# Field crowding in a resistive termination at a rounded die corner

A resistive film surrounds the inner electrode of a diode and carries the voltage from that electrode to an outer one. Along a straight side, the film has uniform width and uniform field. At a rounded corner, the outer edge is longer than the inner edge, and the field becomes nonuniform. This guide derives the largest in-plane field at the corner. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Look down on the die. The edge of the inner electrode is a circular arc of radius $R$, and the film lies outside this arc. The outer electrode begins on the concentric arc of radius $R+L$. Let $r$ be the distance from the common centre in the plane of the die, so that the film occupies $R\le r\le R+L$.

The premises are:

1. The film is homogeneous and isotropic, with thickness $d$ and a conductivity $\sigma$ that does not depend on the field.
2. The state is steady: no charge density changes with time.
3. No current crosses the top or bottom face of the film.
4. The electrodes are equipotentials that touch the film over its full thickness. The inner one is at potential $V>0$, the outer one at potential $0$.
5. The corner is a sector of angle $\Theta$, with $\Theta=\pi/2$ for a right-angled die corner. Thin insulating cuts along its two radial edges let no current pass to the straight sides.

The field is $\mathbf E=-\nabla\phi$, and $E$ denotes its outward radial component. Reversing the applied voltage reverses the field and leaves its magnitude unchanged.

Premise 5 makes the flow radial. Section 7 shows what it does at the joint with a straight side.

## 2. The equation for the potential

**Predict:** Which equation does $\phi$ obey inside the film, and does the permittivity appear in it?

Charge conservation in the steady state gives $\nabla\cdot\mathbf J=0$. Ohm's law gives $\mathbf J=\sigma\mathbf E=-\sigma\nabla\phi$. Since $\sigma$ is uniform, it can be taken outside the divergence:

$$
\nabla\cdot(\sigma\nabla\phi)=\sigma\nabla^2\phi=0
\quad\Longrightarrow\quad \nabla^2\phi=0 .
$$

The boundary conditions are $\phi=V$ at $r=R$, $\phi=0$ at $r=R+L$, and $\mathbf n\cdot\nabla\phi=0$ on the top face, the bottom face and the two cuts. Here $\mathbf n$ is the unit normal of the surface.

No permittivity appears in the equation or in its boundary conditions. Under these premises, the potential inside the film is therefore independent of the permittivity of the diamond below it.

## 3. Why a radial solution is enough

**Predict:** Suppose you find a potential that depends on $r$ alone and meets every condition. Could another potential, with some sideways flow, meet them too?

Let $\phi_1$ and $\phi_2$ both solve the problem, and let $u=\phi_1-\phi_2$. Then $\nabla^2u=0$, with $u=0$ on the electrodes and $\mathbf n\cdot\nabla u=0$ on all other surfaces. The product rule gives

$$
\nabla\cdot(u\nabla u)=|\nabla u|^2+u\nabla^2u=|\nabla u|^2 .
$$

Integrate over the volume of the film and apply the divergence theorem:

$$
\int|\nabla u|^2\,d^3r=\oint u\,\mathbf n\cdot\nabla u\,dA=0 .
$$

The surface integral vanishes because one of its two factors is zero on every part of the boundary. The integrand on the left is nonnegative, so $\nabla u=0$ throughout the film. Thus $u$ is constant, and its value on the electrodes makes that constant zero. The two solutions coincide.

A potential $\phi(r)$ has no gradient normal to the film faces and none normal to the radial cuts. It therefore meets the insulating conditions. If it also satisfies Laplace's equation and the electrode conditions, it is the solution.

## 4. From current conservation to the field

**Predict:** The same current crosses every concentric arc. How must the field change when the arc becomes longer?

An arc of radius $r$ has length $\Theta r$, and the film cross-section above it has area $\Theta r d$. The outward current is

$$
I=\sigma E(r)\,\Theta r d .
$$

No current leaves through the faces or the cuts, so $I$ is the same for every $r$. Hence

$$
E(r)=\frac{K}{r},\qquad K=\frac{I}{\sigma d\,\Theta}.
$$

The field is inversely proportional to the radius. The voltage fixes the constant $K$.

**Predict:** Will the voltage condition give a power of $R$ or a logarithm?

The potential drop from the inner to the outer electrode is the line integral of the field:

$$
V=\int_R^{R+L}E(r)\,dr
=K\int_R^{R+L}\frac{dr}{r}
=K\ln\frac{R+L}{R}
=K\ln\!\left(1+\frac LR\right).
$$

Therefore

$$
E(r)=\frac{V}{r\,\ln(1+L/R)} .
$$

Integrating outward from the inner electrode gives the potential:

$$
\phi(r)=V-\int_R^r E(r')\,dr'
=V\left[1-\frac{\ln(r/R)}{\ln(1+L/R)}\right].
$$

Check it against the conditions. At $r=R$ the logarithm in the numerator is zero, so $\phi=V$. At $r=R+L$ the fraction is one, so $\phi=0$. For a potential that depends on $r$ alone,

$$
\nabla^2\phi=\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)
=\frac1r\frac{d}{dr}(-K)=0 .
$$

All conditions hold, and Section 3 makes this the solution.

**Predict:** Where is the field largest?

Since $1/r$ decreases with $r$, the maximum lies at the smallest radius in the film, $r=R$:

$$
\boxed{E_{\max}=\frac{V}{R\,\ln(1+L/R)}}
$$

The angle $\Theta$, the thickness $d$ and the conductivity $\sigma$ have all cancelled. They set the current, while the voltage and the two radii set the field.

### A check through power

The power per unit volume is $\sigma E^2$. Its integral over the sector is

$$
P=\sigma d\,\Theta\int_R^{R+L}E^2\,r\,dr
=\sigma d\,\Theta K^2\ln\!\left(1+\frac LR\right)
=\left(\sigma d\,\Theta K\right)V=IV .
$$

The heat produced in the film equals the electrical power supplied, as energy conservation requires in the steady state.

### What the diamond surface receives

In the steady state $\nabla\times\mathbf E=0$, so the tangential field is continuous across the interface between film and diamond. Just below the film, the radial field in the diamond is therefore also $E(r)$. A normal component $E_n$ may be present there. The total magnitude is $\sqrt{E(r)^2+E_n^2}$, which is at least $E(r)$. The boxed result is the largest in-plane field. It does not determine $E_n$.

## 5. Comparison with a straight side

Take a straight piece of the same film between parallel electrodes, with insulated ends. Let $y$ be the distance from the inner electrode. The potential $\phi=V(1-y/L)$ satisfies Laplace's equation and all boundary conditions. By the argument of Section 3 it is the solution, and its field is $V/L$ everywhere.

Define the relative width $x$ and the crowding factor $\kappa$:

$$
x=\frac LR,\qquad
\kappa=\frac{E_{\max}}{V/L}=\frac{x}{\ln(1+x)} .
$$

**Predict:** Is $\kappa$ larger than one for every $x>0$, and can it exceed $1+x$?

An integral representation answers both questions. Because $(1+x)^s=e^{s\ln(1+x)}$,

$$
\int_0^1(1+x)^s\,ds
=\left[\frac{(1+x)^s}{\ln(1+x)}\right]_0^1
=\frac{x}{\ln(1+x)}=\kappa .
$$

For $0<s<1$ and $x>0$, the integrand lies between $1$ and $1+x$. So does its average over the unit interval:

$$
1<\kappa<1+x .
$$

The left inequality says that the field at the inner edge exceeds $V/L$. The field at the outer edge is $E_{\max}R/(R+L)=(V/L)\,\kappa/(1+x)$, and the right inequality puts it below $V/L$. The corner thus redistributes the field: more at the inner edge, less at the outer edge, with the same total voltage.

The crossover radius $r_*$, where the corner field equals $V/L$, follows from $K/r_*=V/L$:

$$
r_*=\frac{L}{\ln(1+L/R)}=\kappa R .
$$

## 6. The narrow-film approximation and its error

**Predict:** For $L\ll R$, what is the first correction to $\kappa=1$? Try the ratio of the arc length at mid-width to the arc length at the inner edge.

Expand the integrand by Taylor's theorem. Let $f(x)=(1+x)^s$ with $0\le s\le1$ and $x\ge0$. Its derivatives are

$$
f'=s(1+x)^{s-1},\qquad
f''=s(s-1)(1+x)^{s-2},
$$

$$
f'''=s(s-1)(s-2)(1+x)^{s-3}.
$$

In this range $f''\le0$, because $s\ge0$ and $s-1\le0$. Also $f'''\ge0$, because $s-1$ and $s-2$ are both nonpositive.

Stop the expansion after the linear term. The Lagrange remainder contains $f''$ and is nonpositive, so $f(x)\le1+sx$. Stop after the quadratic term instead. The remainder then contains $f'''$ and is nonnegative. Together,

$$
1+sx+\frac{s(s-1)}2x^2\;\le\;(1+x)^s\;\le\;1+sx .
$$

Integrate over $s$ from $0$ to $1$. The required integrals are

$$
\int_0^1 s\,ds=\frac12,\qquad
\int_0^1\frac{s(s-1)}2\,ds=\frac12\left(\frac13-\frac12\right)=-\frac1{12}.
$$

The result is a two-sided bound:

$$
1+\frac x2-\frac{x^2}{12}\;\le\;\kappa\;\le\;1+\frac x2 .
$$

For $L\ll R$ the quadratic term is small compared with the linear one, which gives

$$
\boxed{E_{\max}\approx\frac VL\left(1+\frac{L}{2R}\right)}
$$

The approximation never lies below the full result, and its excess is at most $(V/L)\,L^2/(12R^2)$.

The arc-length guess was right to first order. The arc at mid-width has radius $R+L/2$, which is $1+L/(2R)$ times the inner radius. The upper bound also gives $r_*=\kappa R\le R+L/2$: the crossover radius does not lie beyond mid-width.

**Predict:** You want the crowding factor to stay at or below a chosen ceiling $k>1$. Which radius guarantees this?

Since $\kappa\le1+L/(2R)$, it is sufficient that $1+L/(2R)\le k$. Solving for the radius gives

$$
R\ge\frac{L}{2(k-1)} .
$$

This condition is sufficient. A somewhat smaller radius can also meet the ceiling, because $\kappa$ is less than its upper bound for $x>0$.

## 7. What happens at the joint

**Predict:** Place the corner solution beside the straight-side solution. Do their potentials agree along the joint?

At distance $y=r-R$ from the inner electrode, the two potentials are

$$
\phi_{\rm straight}=V\left(1-\frac yL\right),\qquad
\phi_{\rm corner}=V\left[1-\frac{\ln(1+y/R)}{\ln(1+L/R)}\right].
$$

Their difference is

$$
\Delta(y)=\phi_{\rm straight}-\phi_{\rm corner}
=V\left[\frac{\ln(1+y/R)}{\ln(1+L/R)}-\frac yL\right].
$$

It vanishes at both electrodes. Between them, the strictly concave logarithm lies above its chord, so $\Delta>0$. The insulating cut supports this potential difference.

If the cut were absent, the potential would have to be continuous across the joint, and the two solutions could not both remain in place. The boxed formulas therefore belong to a sector with insulated radial edges. They also hold for a complete circular ring, $\Theta=2\pi$, which has no joints.

**Predict:** Where is the potential difference across the cut largest?

Set the derivative to zero:

$$
\frac{d\Delta}{dy}
=V\left[\frac{1}{(R+y)\ln(1+L/R)}-\frac1L\right]=0
\quad\Longrightarrow\quad R+y_*=\kappa R .
$$

This is the crossover radius $r_*$ of Section 5. The derivative of $\Delta$ is the corner field minus the straight-side field, so it vanishes where the two fields are equal. It changes from positive to negative there, which makes the point a maximum. Substituting $y_*=(\kappa-1)R$ gives

$$
\Delta_{\max}=V\left[\frac{\ln\kappa}{\ln(1+x)}-\frac{\kappa-1}{x}\right].
$$

## 8. Numerical illustration: a diamond diode

Consider a diamond diode with 1000 V across a resistive termination of width $L=$ 40 µm. The inner plan radius at the corner is $R=$ 80 µm. The film and its cuts obey the premises of Section 1.

**Predict:** Before reading the table, estimate the maximum field from the narrow-film formula. Will the full result be higher or lower?

The relative width is $x=L/R=$ 0.500, and the crowding factor is $\kappa=$ 1.233. The fields follow:

| Quantity | Expression | Value (V/µm) |
|---|---|---|
| Straight side | $V/L$ | 25.00 |
| Corner, inner edge | $V/[R\ln(1+L/R)]$ | 30.83 |
| Corner, outer edge | $V/[(R+L)\ln(1+L/R)]$ | 20.55 |
| Narrow-film estimate of the maximum | $(V/L)[1+L/(2R)]$ | 31.25 |

The full result is lower than the estimate, as the bound requires. The excess of the estimate is 0.42 V/µm, within the derived limit of 0.52 V/µm.

The corner field equals the straight-side field at a distance of 18.7 µm from the inner electrode. At the same distance, the potential difference across each insulating cut reaches its maximum, 50.6 V.

Finally, choose a ceiling of $k=$ 1.1 for the crowding factor at the same film width. The sufficient condition gives a radius of 200 µm. The full formula then gives $\kappa=$ 1.097, which is below the ceiling.

The largest in-plane field $E_{\max}$ is plotted against the inner plan radius $R$, with the voltage held at 1000 V and the film width at 40 µm. It falls towards the straight-side value $V/L$ as the radius grows. The narrow-film estimate stays above the full result, and the gap between them widens towards small radii.

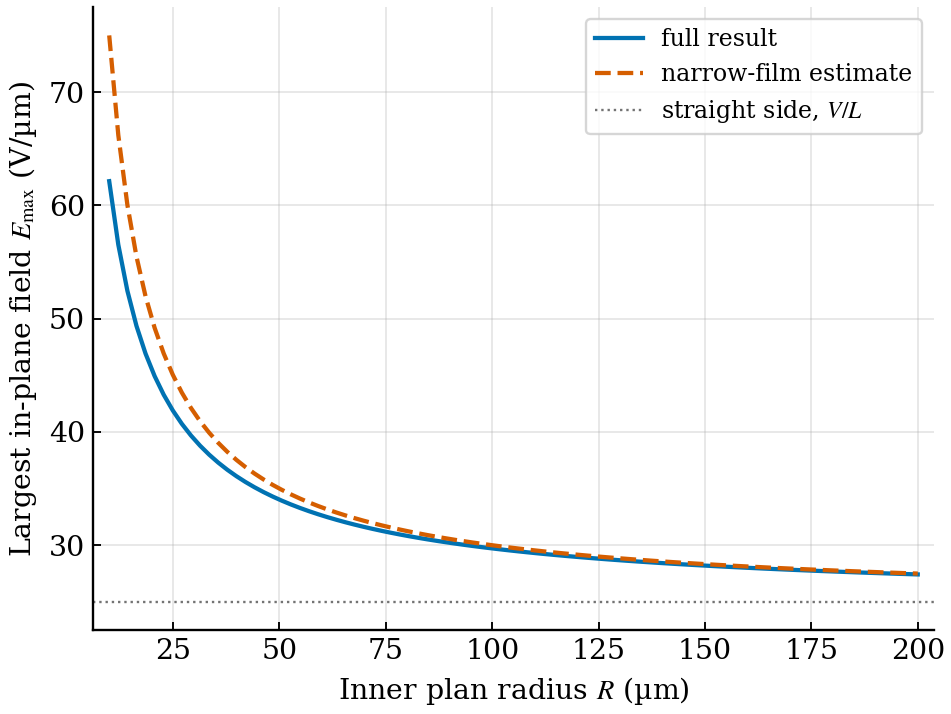

